# Steady height of a light-gas layer in a naturally ventilated room

A gas lighter than air leaks into a room with one low vent and one ceiling vent. It rises as a plume and collects in a layer under the ceiling, and the buoyancy of that layer drives air through the room. Each problem below supplies one piece of the balance that fixes the depth of the layer. At each **Predict** line, settle on an answer before reading on.

## Model and conventions

Height $z$ is measured upward from the source. The ceiling vent is at $z=H$, the low vent at $z=z_b\le 0$, and the interface between clean air and the layer at $z=h$. The walls are vertical, the floor area is $S$, and $g$ is the acceleration of gravity. The results hold under six premises.

1. Air and the leaking gas are ideal gases at one temperature $T$. Their densities are evaluated at one pressure $p$. The outside air is still and uniform.
2. The leak releases a volume $q$ of pure gas per unit time. For the plume it acts as a point source of buoyancy with no initial volume flow or momentum.
3. The mixture is dilute. Density differences are kept in the weight and dropped in the inertia (the Boussinesq approximation), and $q$ is dropped beside the air flow in volume balances.
4. The plume is turbulent and clear of the walls, and its cross-section is dropped beside $S$.
5. The upper layer is well mixed, and the lower region contains outside air. Fluid crosses the interface through the plume and nowhere else.
6. Each vent lies at a single height and carries one-way flow: outside air enters below, and layer mixture leaves above.

## Problem 1. The buoyancy supplied by a leak

The leaking gas has molecular mass $m_g$. Air has mean molecular mass $m_a>m_g$ and density $\rho_a$. Express the reduced gravity $g'=g(\rho_a-\rho)/\rho_a$ of a mixture of density $\rho$ through the mole fraction $X$ of the leaking gas. Then find the buoyancy flux $B$, defined as volume flow times reduced gravity.

**Predict.** Does $B$ fall as the rising gas is diluted?

**Solution.** At fixed $p$ and $T$ the number of molecules per volume does not depend on composition, so

$$\frac{\rho}{\rho_a}=\frac{Xm_g+(1-X)m_a}{m_a}=1-\delta X,\qquad \delta=1-\frac{m_g}{m_a}.$$

A stream of volume flow $Q$ that carries all the leaking gas has $QX=q$. Hence

$$g'=g\delta X,\qquad B=Qg'=g\delta q. \tag{1}$$

Dilution lowers $g'$ by the same factor by which it raises $Q$. The buoyancy flux is therefore constant along the plume.

## Problem 2. The flow carried by the plume

Give the plume a radius $b(z)$, with uniform upward speed $w(z)$ and uniform reduced gravity across it. Assume that surrounding air enters its edge at speed $\alpha w$, with a constant entrainment coefficient $\alpha$. Find the volume flow $Q_p=\pi b^2w$ below the interface.

**Predict.** The units of $B$ are m⁴/s³. Which product of powers of $B$ and $z$ has the units of a volume flow?

**Solution.** Let $M=\pi b^2w^2$ be the momentum flux divided by $\rho_a$. Per unit height, the plume gains the volume flow $2\pi b\alpha w$. The buoyancy force per unit height, divided by $\rho_a$, is $\pi b^2B/Q_p$. Since $\pi b^2=Q_p^2/M$ and $bw=\sqrt{M/\pi}$,

$$\frac{dQ_p}{dz}=2\alpha\sqrt{\pi M},\qquad \frac{dM}{dz}=\frac{BQ_p}{M}. \tag{2}$$

Both fluxes vanish at the source, so try $Q_p=kz^\beta$ and $M=\mu z^\gamma$. Matching exponents gives $\beta-1=\gamma/2$ and $\gamma-1=\beta-\gamma$, whence $\beta=5/3$ and $\gamma=4/3$. Matching coefficients gives

$$k=\frac{6\alpha}{5}\sqrt{\pi\mu},\qquad \mu^2=\frac34Bk.$$

Raise the first relation to the fourth power and insert the second. This yields $k^3=(3\pi^2/4)(6\alpha/5)^4B$, so

$$Q_p=cB^{1/3}z^{5/3},\qquad c=\left[\frac{3\pi^2}{4}\left(\frac{6\alpha}{5}\right)^4\right]^{1/3}. \tag{3}$$

The product $B^{1/3}z^{5/3}$ has the units m³/s, and $c$ is a pure number. The radius is $b=Q_p/\sqrt{\pi M}=6\alpha z/5$, so the plume is a cone whose angle does not depend on the leak rate.

## Problem 3. The flow through the vents

A layer of reduced gravity $g'$ fills the room from $h$ to $H$. A vent of geometric area $a$ passes the flow $C_d\,a\sqrt{2\Delta p/\rho_a}$ under a pressure drop $\Delta p$. This is Bernoulli's law for steady flow, with losses represented by a constant discharge coefficient $C_d$. Write $A_b$ and $A_t$ for the products $C_d\,a$ of the bottom and top vents, and find the ventilation flow $Q$.

**Predict.** Does moving the low vent farther down increase the flow?

**Solution.** Let $P(z)$ be the inside pressure minus the outside pressure at the same height. Both columns are hydrostatic, so $dP/dz=0$ below the interface and $dP/dz=\rho_ag'$ above it. Therefore

$$P(H)-P(z_b)=\rho_ag'(H-h).$$

The same volume flow passes through both vents. Inflow below and outflow above require

$$-P(z_b)=\frac{\rho_aQ^2}{2A_b^2},\qquad P(H)=\frac{\rho_aQ^2}{2A_t^2}.$$

Adding these two drops and equating the sum to the hydrostatic difference gives

$$Q=A^*\sqrt{g'(H-h)},\qquad \frac{1}{A^{*2}}=\frac12\left(\frac{1}{A_b^2}+\frac{1}{A_t^2}\right). \tag{4}$$

In this convention Bernoulli's factor 2 is contained in the effective area $A^*$, and two equal vents have $A^*=C_d\,a$. If the low vent is enlarged without limit, $A^*$ rises toward $\sqrt2\,A_t$.

The height $z_b$ has dropped out. Lowering the low vent adds equal weights of clean air to the inside and outside columns, which leaves the flow unchanged.

## Problem 4. The height of the interface

Combine the plume and the vents to find the steady value of $s=h/H$. Show that there is one solution for each vent area.

**Predict.** If the leak becomes eight times stronger, does the interface settle lower, higher or at the same height?

**Solution.** The lower region receives $Q$ through the low vent and loses $Q_p(h)$ through the plume. Its volume is steady when these flows are equal. The upper layer receives gas at the rate $q$ and loses it at the rate $QX$, and its content is steady when these rates are equal. With (1) and (3), the two conditions read

$$Q=cB^{1/3}h^{5/3},\qquad g'=\frac{B}{Q}. \tag{5}$$

The layer thus has the composition of the plume at the interface. Square the flow law (4), insert $g'=B/Q$ and multiply by $Q$:

$$Q^3=A^{*2}B\,(H-h). \tag{6}$$

**Predict.** Cube the first relation in (5) and compare it with (6). What happens to $B$?

Both expressions for $Q^3$ are proportional to $B$. It cancels and leaves $c^3h^5=A^{*2}(H-h)$. Put $h=sH$, divide by $H^5(1-s)$ and take the square root:

$$\boxed{\frac{A^*}{H^2}=c^{3/2}\left(\frac{s^5}{1-s}\right)^{1/2}} \tag{7}$$

The function $s^5/(1-s)$ runs from 0 to infinity as $s$ runs from 0 to 1. Its derivative, $s^4(5-4s)/(1-s)^2$, is positive in between. Each $A^*>0$ therefore gives one interface height, and larger vents raise it.

Neither $q$ nor $\delta$ appears in (7), so **the steady interface height is independent of the leak rate and of which light gas leaks**. An eightfold leak doubles the plume flow at a given height and makes $g'$ four times larger. By (4) the vent flow doubles as well, and the balance holds at the same $h$.

## Problem 5. The concentration in the layer

Find the mole fraction $X$ in the layer. Then find the effective area needed to keep it at or below a prescribed limit $X_d$.

**Predict.** Does doubling both vent areas halve $X$? Can large vents make $X$ as small as desired?

**Solution.** Insert $B=g\delta q$ into (5) and use $X=q/Q$:

$$X=X_{\min}\,s^{-5/3},\qquad X_{\min}=\frac1c\left(\frac{q^2}{g\delta H^5}\right)^{1/3}. \tag{8}$$

At fixed geometry $X$ grows as $q^{2/3}$. Since $s<1$, it exceeds $X_{\min}$ for every vent area. The gas is diluted by the air that the plume entrains, and the plume has at most the height $H$ in which to entrain it.

The logarithmic derivative of (7) is $d\ln A^*/d\ln s=(5-4s)/[2(1-s)]$. Combining it with (8) gives

$$\frac{d\ln X}{d\ln A^*}=-\frac{10(1-s)}{3(5-4s)}.$$

This slope lies between $-2/3$ and 0. Doubling both vents therefore divides $X$ by less than $2^{2/3}$.

The condition $X\le X_d$ is equivalent to $s\ge s_d$, and it can be met if $s_d<1$, that is, if $q<q_{\max}$. From (8),

$$s_d=\left(\frac{X_{\min}}{X_d}\right)^{3/5},\qquad q_{\max}=\sqrt{c^3X_d^3\,g\delta H^5}. \tag{9}$$

The required effective area follows from (7) with $s=s_d$.

## Problem 6. Return to the steady state

Show that small disturbances of the steady state decay. Assume that the plume flow (3) and the vent flow (4), now called $Q_v$, follow the instantaneous $h$ and $g'$ without delay.

**Predict.** The leak rate does not set the steady height. Does it set the time needed to return there?

**Solution.** The balances of layer volume and layer buoyancy are

$$S\frac{dh}{dt}=Q_v-Q_p(h),\qquad \frac{d}{dt}\left[S(H-h)g'\right]=B-g'Q_v.$$

Expanding the second and inserting the first gives

$$S(H-h)\frac{dg'}{dt}=B-g'Q_p(h).$$

Write $h=h_0(1+x)$ and $g'=g'_0(1+y)$, where the subscript 0 marks steady values, and let $Q$ be the steady flow. Define $r=(H-h_0)/h_0$ and the flushing time $\tau=S(H-h_0)/Q$. To first order, $Q_p=Q(1+5x/3)$ and $Q_v=Q[1+y/2-x/(2r)]$. The balances become

$$\tau\frac{dx}{dt}=-\left(\frac12+\frac{5r}{3}\right)x+\frac r2\,y,\qquad \tau\frac{dy}{dt}=-\frac53x-y. \tag{10}$$

The coefficient matrix has the negative trace $-(3/2+5r/3)$ and the positive determinant $(1+5r)/2$. Both eigenvalues therefore have negative real parts, and small disturbances decay.

The discriminant of the characteristic equation is $D=1/4-5r+25r^2/9$. When $D<0$, each eigenvalue has a real part equal to half the trace, and the envelope of a disturbance falls by a factor $e$ in the time

$$t_e=\frac{\tau}{3/4+5r/6}. \tag{11}$$

Because $r$ is independent of the leak and $\tau\propto q^{-1/3}$, a stronger leak settles faster. Just after a small upward step in $q$, the layer has $x=0$ and $y<0$ relative to the new steady state. By (10) the interface first moves down, and it then returns to its former height.

## Problem 7. A battery room during charging

The battery room of a fab's backup power system has a floor area of 20 m² and a ceiling height of 3 m. It has one vent at floor level and one in the ceiling, each of area 0.15 m². The conditions are $T=$ 300 K, $p=$ 100 kPa and $g=$ 9.81 m/s². A string of $N=$ 240 cells in series carries an overcharge current $I=$ 5 A.

Assume that in every cell the whole current produces hydrogen, at two electrons per molecule. Model the release as pure hydrogen at room temperature, leaving one point on top of a rack 1 m high. Other cell products and heat are left out of the model. The mass of H₂ is 2.016 amu. The assumed parameters are $m_a=$ 29 amu, $\alpha=$ 0.12 and $C_d=$ 0.6, and all the results below belong to this model room.

(a) Find the interface height. (b) Find the hydrogen fraction and the settling time. (c) Repeat the height and fraction with the release divided equally among $n=$ 4 racks of the same height, whose plumes do not touch.

**Predict.** Which of the data are needed for part (a)?

**Solution.** (a) By (7), the geometry, $C_d$ and $\alpha$ suffice. The ceiling is $H=$ 2 m above the source. Equation (3) gives $c=$ 0.147, and (4) gives $A^*=$ 0.0900 m². The equation to solve is

$$\frac{s^5}{1-s}=\frac{A^{*2}}{c^3H^4},$$

whose right side equals 0.159. Its root is $s=$ 0.582. The interface lies 1.16 m above the rack, or 2.16 m above the floor, and the layer is 0.837 m deep.

(b) Faraday's law and the ideal gas law, with Faraday constant $F$ and gas constant $R$, give

$$q=\frac{NI}{2F}\,\frac{RT}{p}. \tag{12}$$

The release is $q=$ 155 cm³/s. With $\delta=$ 0.930, the buoyancy flux is $B=$ 0.00142 m⁴/s³. Equation (5) gives $Q=$ 0.0213 m³/s, so the layer contains $X=$ 0.730 % hydrogen. The pressure difference that drives the flow is $\rho_ag'(H-h)=$ 0.0648 Pa.

The flushing time is $\tau=$ 788 s. Here $r=$ 0.719 and $D=$ −1.91, which is negative, so (11) applies and gives $t_e=$ 584 s.

In the layer, the ratios dropped in premise 3 are $q/Q=X$ and the relative density deficit $\delta X=$ 0.679 %. The ratio dropped in premise 4 is $\pi b^2/S=$ 0.441 % at the interface.

**Predict.** Will several weak plumes give a thinner or a thicker layer than one strong plume?

(c) Together the plumes carry $nc(B/n)^{1/3}h^{5/3}=n^{2/3}cB^{1/3}h^{5/3}$. Replacing $c$ by $n^{2/3}c$ in (7) and (8) gives $h=$ 0.727 m and $X=$ 0.635 %. The layer is thicker and more dilute, because the divided release entrains more air below any given height.

## Problem 8. The battery room with a faulty charger

Return to the single source. A charger fault raises the current to 15 A or to 40 A. For this exercise the prescribed limit on the hydrogen fraction in the layer is $X_d=$ 1 %. Find the steady state for each current, and size two equal vents to meet the limit where that is possible.

**Predict.** Which of $h$, $Q$ and $X$ reveal the fault? Can larger vents deal with both currents?

**Solution.** Equations (12), (7), (5) and (8) give the following steady states.

| $I$ (A) | $q$ (cm³/s) | $h$ (m) | $Q$ (m³/s) | $X$ (%) | $X_{\min}$ (%) |
|---|---|---|---|---|---|
| 5 | 155 | 1.16 | 0.0213 | 0.730 | 0.296 |
| 15 | 465 | 1.16 | 0.0306 | 1.52 | 0.615 |
| 40 | 1240 | 1.16 | 0.0425 | 2.92 | 1.18 |

The flow grows as $I^{1/3}$ and the hydrogen fraction as $I^{2/3}$, while the interface keeps its height. A detector outside the plume and below 2.16 m therefore sits in clean air in all three steady states. One above that height reads $X$, which meets the limit at 5 A and exceeds it at both fault currents.

At 15 A, $X_{\min}$ is below the limit, so larger vents can meet it. Equation (9) gives $s_d=$ 0.747, and (7) then requires $A^*=$ 0.217 m². Enlarging the low vent alone cannot supply this, since $A^*$ would stay below $\sqrt2\,A_t=$ 0.127 m². Two equal vents need a geometric area of 0.361 m² each, and they lift the interface to 2.49 m above the floor.

At 40 A, $X_{\min}$ itself exceeds the limit. Equation (9) gives $q_{\max}=$ 964 cm³/s, which by (12) corresponds to a current of 31.1 A. Above this current no vent area keeps the layer of the model room within the limit: with a single source, the release $q$ must be cut or the height $H$ above the source increased.

The plot below shows the hydrogen fraction $X$ from (7) and (8) against the area $a$ of each of two equal vents, for the three currents and a single source $H=$ 2 m below the ceiling. Each curve flattens toward its own $X_{\min}$ as the vents grow. The curve for 15 A crosses the limit of 1 % at $a=$ 0.361 m², while the curve for 40 A approaches 1.18 % and never reaches the limit.

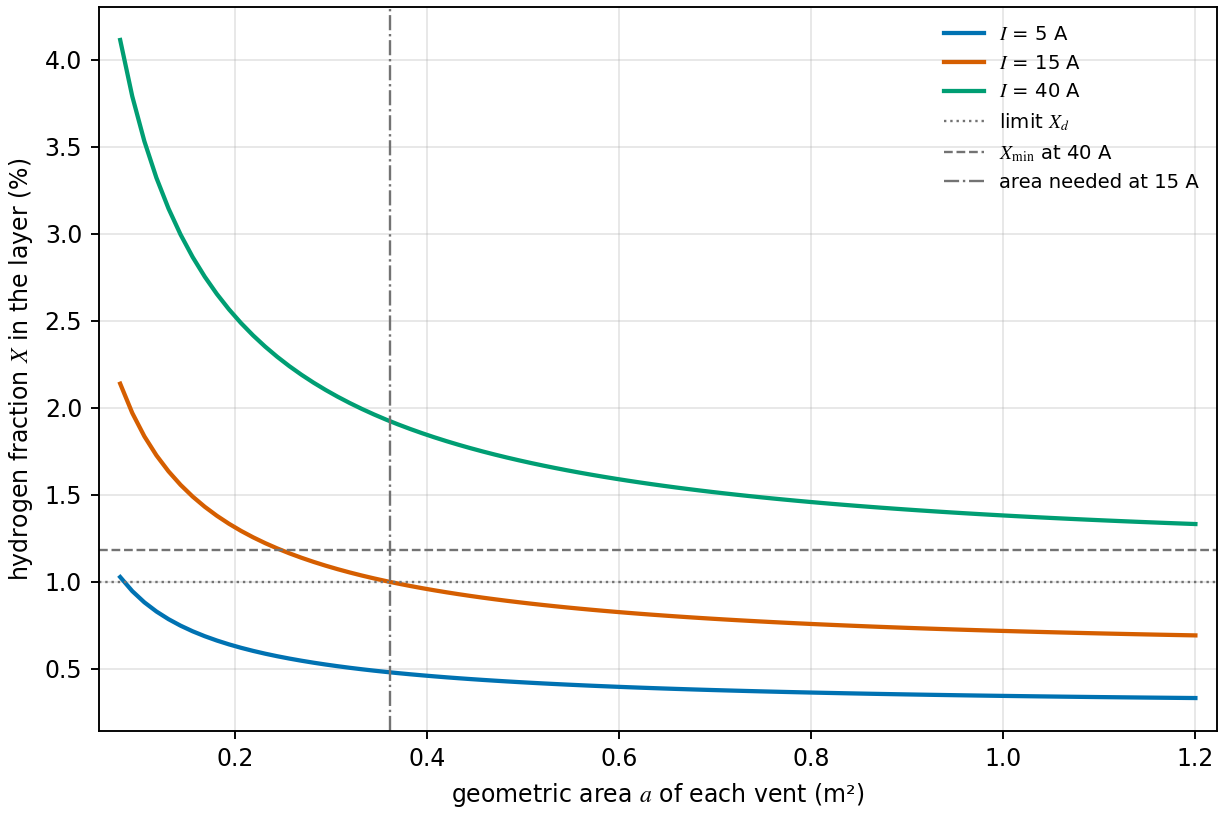

